WHEN DOES A NITRIDE DECOMPOSE UNDER NITROGEN?
A guided chain of problems, ending with InN under 1 bar of N₂

How to use this guide. Each problem supplies one piece of the result. At every line marked PREDICT, stop and commit yourself to an answer. The lines that follow settle it.

Conventions. The reaction is written for one mole of nitride:

MN(s) = M(l) + ½ N₂(g)

H is the standard enthalpy of this reaction and S its standard entropy, products minus reactants. Both are taken as constant in temperature, with H > 0. The solid and the liquid are pure bulk phases, and their Gibbs energies are taken as independent of pressure. The standard state of N₂ is the ideal gas at the standard pressure f₀. R is the gas constant, T the absolute temperature and ln the natural logarithm.

PROBLEM 1. The price of releasing nitrogen

Find the Gibbs energy of reaction ΔG when the gas has fugacity f instead of f₀.

PREDICT: Does a higher nitrogen fugacity make ΔG for decomposition larger or smaller?

Solution. Start with an ideal gas. At constant temperature its chemical potential μ changes with pressure p by dμ = v dp, where v = RT/p is the molar volume. Integration from f₀ to p gives

μ(p) = μ° + RT ln(p/f₀).

Fugacity keeps this form for a real gas. It is defined by

μ = μ° + RT ln(f/f₀), with f/p → 1 as p → 0.

One mole of nitride releases half a mole of N₂, so half of the logarithmic term enters the reaction. The standard part is H − TS. Hence

ΔG = H − TS + (RT/2) ln(f/f₀).   (A)

The last term grows with f. A higher nitrogen fugacity therefore makes ΔG larger and opposes decomposition.

PROBLEM 2. From a sign to a fate

A sample holds n moles of MN. It exchanges N₂ with a reservoir so large that f stays fixed, and T is fixed too. Let ξ moles of nitride decompose. Which value of ξ between 0 and n minimises the total Gibbs energy of sample and reservoir?

PREDICT: Will the sample settle at some partial degree of decomposition?

Solution. The step removes ξ moles of MN, creates ξ moles of M and delivers ξ/2 moles of N₂ to the reservoir. Since the condensed phases are pure and f is fixed, no chemical potential changes along the way. The total Gibbs energy changes by

G(ξ) − G(0) = ξ ΔG.

This is a straight line in ξ, so its minimum lies at an end unless the slope vanishes:

• ΔG > 0: the minimum is at ξ = 0, and the nitride is stable.
• ΔG < 0: the minimum is at ξ = n, and full decomposition is favoured.
• ΔG = 0: every ξ has the same Gibbs energy, and nitride and metal coexist.

A partial degree of decomposition is thus not selected when ΔG differs from zero. The decomposition temperature θ is defined as the temperature at which ΔG passes from positive to negative on heating. It marks the thermodynamic threshold; no reaction rate enters the definition.

PROBLEM 3. The nitrogen fugacity that holds the nitride together

At a given T, find the fugacity fₑ(T) at which nitride and liquid metal coexist. How does it change on heating?

PREDICT: The reaction releases half a molecule of N₂. Will the exponent contain H/(2RT), H/(RT) or 2H/(RT)?

Solution. Set ΔG = 0 in (A):

(RT/2) ln(fₑ/f₀) = TS − H.

Multiply by 2/(RT) and take the exponential:

fₑ(T) = f₀ exp[2S/R − 2H/(RT)].   (B)

The factor is 2, because the half mole of gas stood in front of the logarithm and moved to the other side. Differentiation gives

d ln fₑ/dT = 2H/(RT²).

With H > 0 this is positive, so hotter nitride needs more nitrogen. Subtracting the coexistence condition from (A) gives a compact form of the driving force:

ΔG = (RT/2) ln(f/fₑ).

If the applied f exceeds fₑ, then ΔG > 0 and the nitride is stable. If f lies below fₑ, decomposition is favoured.

As T grows without bound, (B) tends to the ceiling f₀ exp(2S/R). Keep this ceiling in mind for the next problem.

PROBLEM 4. The decomposition temperature

Now fix f and look for θ. State when it exists, and check whether it depends on how the reaction is written.

PREDICT: If the reaction is doubled to 2 MN = 2 M + N₂, does θ double, halve or stay?

Solution. Collect the terms of (A) that are proportional to T:

ΔG = H − TD, where D = S − (R/2) ln(f/f₀).

At fixed f, D is a constant, so ΔG is a straight line in T that starts from the positive value H.

If D > 0, the line falls and crosses zero once, from positive to negative. The crossing is

θ = H/[S − (R/2) ln(f/f₀)].   (C)

If D ≤ 0, the line never reaches zero at positive T, and the model has no decomposition temperature. The condition D > 0 is the same as f < f₀ exp(2S/R), which is the ceiling found in Problem 3.

For the doubled reaction, the enthalpy is 2H, the entropy is 2S and the gas term is RT ln(f/f₀). The zero of ΔG is then at

2H/[2S − R ln(f/f₀)],

which equals (C). The temperature stays. The factor ½ before R thus belongs with H and S counted per mole of MN.

PROBLEM 5. How much does nitrogen help?

Find the first and second derivatives of θ with respect to L = ln(f/f₀).

PREDICT: Does each further tenfold increase in f raise θ by the same amount, by less or by more?

Solution. Write θ = H/D with dD/dL = −R/2. Then

dθ/dL = HR/(2D²) = Rθ²/(2H).   (D)

Differentiate once more:

d²θ/dL² = HR²/(2D³) = R²θ³/(2H²).

Both derivatives are positive where D > 0. The slope itself grows with f, so each further tenfold increase raises θ by more than the one before.

The curve of θ against L is convex and lies above each of its tangents. An estimate that uses the slope (D) at one fugacity therefore gives too low a θ at any other fugacity.

The reciprocal is simpler:

1/θ = S/H − (R/(2H)) ln(f/f₀).

It is a straight line in ln f, with slope −R/(2H).

PROBLEM 6. A change of standard pressure

One table refers its entropies to f₀, another to a different standard pressure f₀′. Show that θ does not depend on this choice, provided that S and the logarithm use the same one.

PREDICT: If f₀′ is larger than f₀, is the standard reaction entropy S′ larger or smaller than S?

Solution. At constant temperature, the molar entropy of an ideal gas changes by −R ln(f₀′/f₀) when its pressure goes from f₀ to f₀′. Half of this enters the reaction:

S′ = S − (R/2) ln(f₀′/f₀).

So S′ is smaller when f₀′ is larger. The enthalpy of an ideal gas does not depend on pressure, so H is unchanged. The new denominator is

S′ − (R/2) ln(f/f₀′)
= S − (R/2) [ln(f₀′/f₀) + ln(f/f₀′)]
= S − (R/2) ln(f/f₀).

This is the old denominator, and θ is the same. Mixing S′ with f₀ would leave one of the two logarithms uncancelled. Problem 8 puts a number on that slip.

PROBLEM 7. From fugacity to the pressure on the gauge

A pressure gauge reads p, not f. Take a model gas with molar volume v = RT/p + b, where b is a positive constant. Find f, then find θ at a given p.

PREDICT: The fugacity will depend on T. Does (C) then have to be solved by iteration?

Solution. Integrate dμ = v dp from a low pressure q to p:

μ(p) − μ(q) = RT ln(p/q) + b(p − q).

By the definition of fugacity, the left side is also RT ln[f(p)/f(q)]. Let q → 0, where f(q)/q → 1. Then

f = p exp[bp/(RT)].

Insert this into (A):

ΔG = H − TS + (RT/2) ln(p/f₀) + bp/2.

The temperature cancels in the last term. What remains is again a straight line in T, and its zero is

θ = (H + bp/2)/[S − (R/2) ln(p/f₀)],   (E)

provided that the denominator is positive. No iteration is needed for this gas. With b = 0, f equals p and (E) returns to (C).

The finite volume b raises θ by bp/2 divided by the denominator in (E). The direction agrees with Problem 1: here f exceeds p, and a higher fugacity opposes decomposition.

PROBLEM 8. InN under 1 bar of N₂

Apply the chain to a model of InN, with

InN(s) = In(l) + ½ N₂(g).

The model uses an assumed H = 100 kJ/mol and an assumed S = 120 J/(mol K), both per mole of InN, with f₀ = 1 bar. All temperatures below belong to this model.

(a) Find θ for ideal N₂ at 1 bar.
(b) Check the sign of ΔG at 50 K below and above θ.
(c) Dilute the nitrogen to a mole fraction of 0.1 at the same total pressure, in an ideal mixture with a gas that takes no part in the reaction.
(d) Test how θ responds to the gas volume b, to a mismatched standard pressure and to the assumed H.

PREDICT: For part (a), what is the value of the logarithm in (C)?

Solution to (a). For the ideal gas f = p, and here p = f₀. The logarithm is zero, so

θ = H/S = 833 K, or 560 °C.

The nitrogen has not dropped out of the problem. Its standard entropy is contained in S, and the chosen pressure happens to coincide with the standard one.

PREDICT: For part (b), which of the two temperatures needs more than the applied nitrogen fugacity to keep InN stable?

Solution to (b). Use (A) for ΔG and (B) for fₑ.

• At 783 K: ΔG = 6 kJ/mol and fₑ = 0.158 bar. The applied fugacity exceeds fₑ, and the nitride is stable.
• At 883 K: ΔG = −6 kJ/mol and fₑ = 5.12 bar. The applied fugacity falls short of fₑ, and decomposition is favoured.

The hotter sample needs the extra nitrogen. The sign of ΔG changes between the two temperatures, as the definition of θ requires.

PREDICT: For part (c), will the slope at the answer to (a) give a value of θ above or below the full formula?

Solution to (c). The fugacity is now the partial pressure, 0.100 bar. Its logarithm is negative, so the denominator of (C) grows to 129.6 J/(mol K), and

θ = 772 K.

Dilution lowers the decomposition temperature by 61.6 K. The slope (D), taken at the answer to (a), would give 767 K. This lies below the full result, as the convexity found in Problem 5 demands.

The plot below shows θ from (C) against the nitrogen fugacity f, together with the tangent at the answer to (a), for H = 100 kJ/mol, S = 120 J/(mol K) and f₀ = 1 bar. InN is stable below the curve of the full formula, and decomposition is favoured above it. The tangent touches this curve at 1 bar and falls further below it as f moves away in either direction.

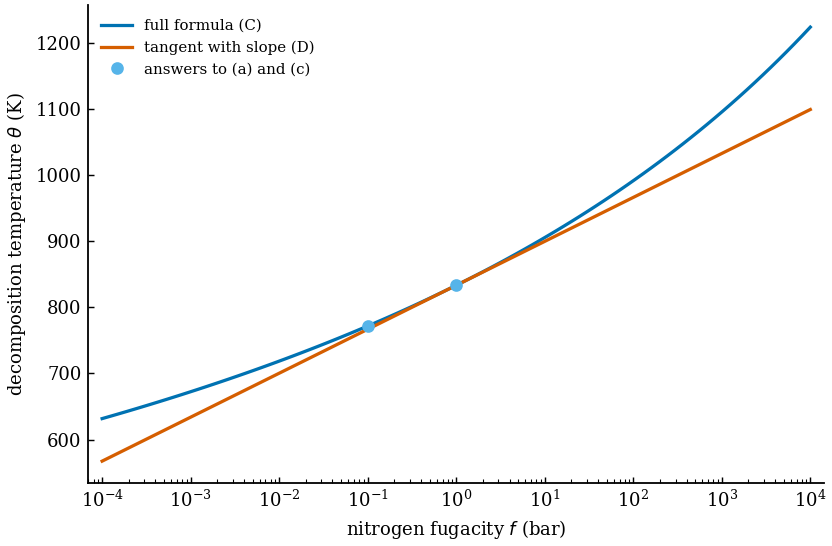

PREDICT: For part (d), which matters most: an assumed b of 30 cm³/mol, a standard pressure of 1 atm mixed up with 1 bar, or a change of 10 kJ/mol in H?

Solution to (d). Return to undiluted nitrogen at 1 bar and change one thing at a time.

• Gas volume: (E) raises θ by bp/(2S) = 0.0125 K.
• Standard pressure: suppose that the entropy has been converted to 1 atm by Problem 6, while the logarithm still uses 1 bar. The result is then too high by 0.380 K.
• Enthalpy: since θ = H/S here, raising H by 10 kJ/mol at fixed S raises θ by 83.3 K.

The enthalpy matters most of the three. Its shift also exceeds the one caused by the dilution in (c).

Result. For constant H and S, pure condensed phases and a positive denominator, the nitride becomes unstable on heating above

θ = H/[S − (R/2) ln(f/f₀)].

For the InN model under 1 bar of ideal N₂, this threshold is 833 K.